# Pyroelectric charge on ZnO plates

## Problem

Wurtzite ZnO, class ${6}{m}{m}$, has $a$ = 3.25 Å and $c$ = 5.207 Å (compiled room-temperature values, arXiv:1206.3780). Its pyroelectric vector is defined by $\Delta\mathbf P=\mathbf p\,\Delta T$, with $\mathbf P$ the polarization at zero stress and field. As a model, assume a constant magnitude $|\mathbf p|$ = 1.0 × 10⁻⁵ C/(m² K).

Three stress-free plates, cut parallel to $(0 0 0 1)$, $(10\bar11)$ and $(10\bar10)$, carry short-circuited electrodes of fixed area $A$ = 25 mm². Each is warmed uniformly by $\Delta T$ = 10 K.

Find the direction of $\mathbf p$ and the charge gained by the electrode on each named face. Which crystal classes allow pyroelectricity, and which piezoelectricity?

## Solution

### 1. Neumann's principle

An orthogonal operation $R$ turns a Cartesian tensor of rank $n$ into

$$T'_{i_1\dots i_n}=(\det R)^s R_{i_1j_1}\cdots R_{i_nj_n}T_{j_1\dots j_n},$$

with repeated indices summed, $s=0$ for polar and $s=1$ for axial tensors. A point operation of the crystal leaves its macroscopic properties unchanged, so $T'=T$. This is Neumann's principle.

> **Predict:** what does inversion demand?

Inserting $R_{ij}=-\delta_{ij}$ and $\det R=-1$ gives

$$T=(-1)^{n+s}\,T.$$

Odd-rank polar and even-rank axial tensors therefore vanish in the 11 centrosymmetric classes. Since $\mathbf p$ has $n=1$, $s=0$, none of these classes is pyroelectric.

### 2. Class ${6}{m}{m}$

> **Predict:** with $z$ along the sixfold axis, which components survive?

Three sixfold rotations give $R=\mathrm{diag}(-1,-1,1)$, so $p_x=-p_x=0$ and $p_y=-p_y=0$. All twelve operations leave $z$ unchanged, so $p_z$ is free. We choose the sense of $+z=[0 0 0 1]$ to make $p_z$ positive.

In general, a polar vector survives when every operation is a rotation about it or a mirror containing it. This selects ten classes: $1$, $2$, $3$, $4$, $6$, $m$, $mm2$, $3m$, ${4}{m}{m}$, ${6}{m}{m}$.

### 3. The charges

> **Predict:** which plate collects no charge?

The short circuit keeps the field zero, so the displacement equals $\mathbf P$. By Gauss's law, the electrode on a face with outward unit normal $\mathbf u$, at angle $\theta$ to $z$, gains

$$Q=-A\,\mathbf u\cdot\Delta\mathbf P=-Ap_z\Delta T\cos\theta.$$

The $(10\bar11)$ normal follows the reciprocal-lattice vector with basal component $4\pi/(\sqrt3\,a)$ and axial component $2\pi/c$. Hence

$$\cos\theta=\left(1+\frac{4c^2}{3a^2}\right)^{-1/2},$$

which equals 0.476. The charge scale is

$Ap_z\Delta T$ = (2.5 × 10⁻⁵ m²)(1.0 × 10⁻⁵ C m⁻² K⁻¹)(10 K) = 2.50 nC.

The model's charges are:

| Face | $\cos\theta$ | $Q$ (nC) |
|---|---|---|
| $(0 0 0 1)$ | 1 | −2.50 |
| $(10\bar11)$ | 0.476 | −1.19 |
| $(10\bar10)$ | 0 | 0 |

The last plate collects nothing because $\mathbf p$ lies in its plane.

Gauss's law gives $Q=-Ap_z\Delta T\cos\theta$ for any cut, plotted here against $\theta$ for $A$ = 25 mm², $\Delta T$ = 10 K and the assumed $p_z$ = 1.0 × 10⁻⁵ C/(m² K). The three named faces lie on this one curve, with $(1 0 \bar1 1)$ at $\theta$ = 61.6°. The charge rises from −2.50 nC on the face whose normal is $+z$, changes sign where $\mathbf p$ lies in the face, and reaches +2.50 nC on the face whose normal is $-z$.

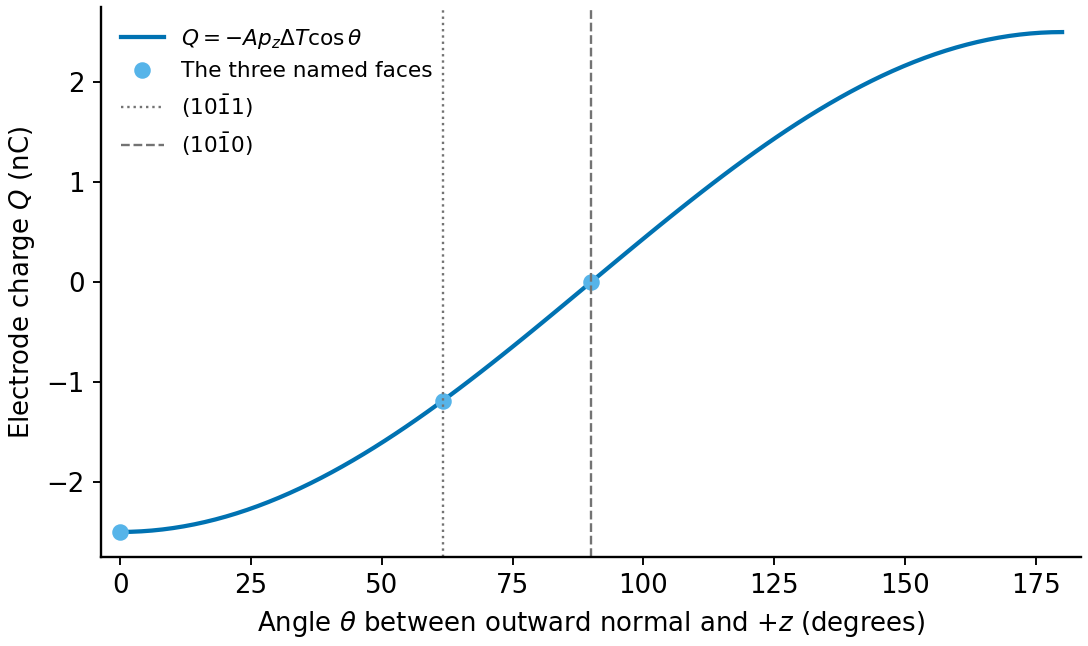

### 4. Piezoelectricity

> **Predict:** does every acentric class allow the polar piezoelectric tensor $d_{ijk}=d_{ikj}$?

No. In $432$, the twofold rotations about $x$, $y$, $z$ remove all components with a repeated index. The threefold rotation gives $d_{xyz}=d_{yzx}=d_{zxy}$. The fourfold rotation about $z$ then demands $d_{zxy}=-d_{zyx}=-d_{zxy}$, so $d=0$.

Each remaining acentric class keeps a nonzero invariant, in suitably oriented axes:

- the ten polar classes: $d_{ijk}\propto p_ip_jp_k$;
- $222$, $\bar4$, $\bar42m$, $23$, $\bar43m$: the symmetric coefficient tensor of $xyz$;
- $\bar6$, $\bar6m2$: that of $x^3-3xy^2$;
- $32$, $422$, $622$: $d_{xyz}=-d_{yxz}$.

Thus 20 of the 21 acentric classes allow piezoelectricity, including the class ${6}{m}{m}$ of ZnO.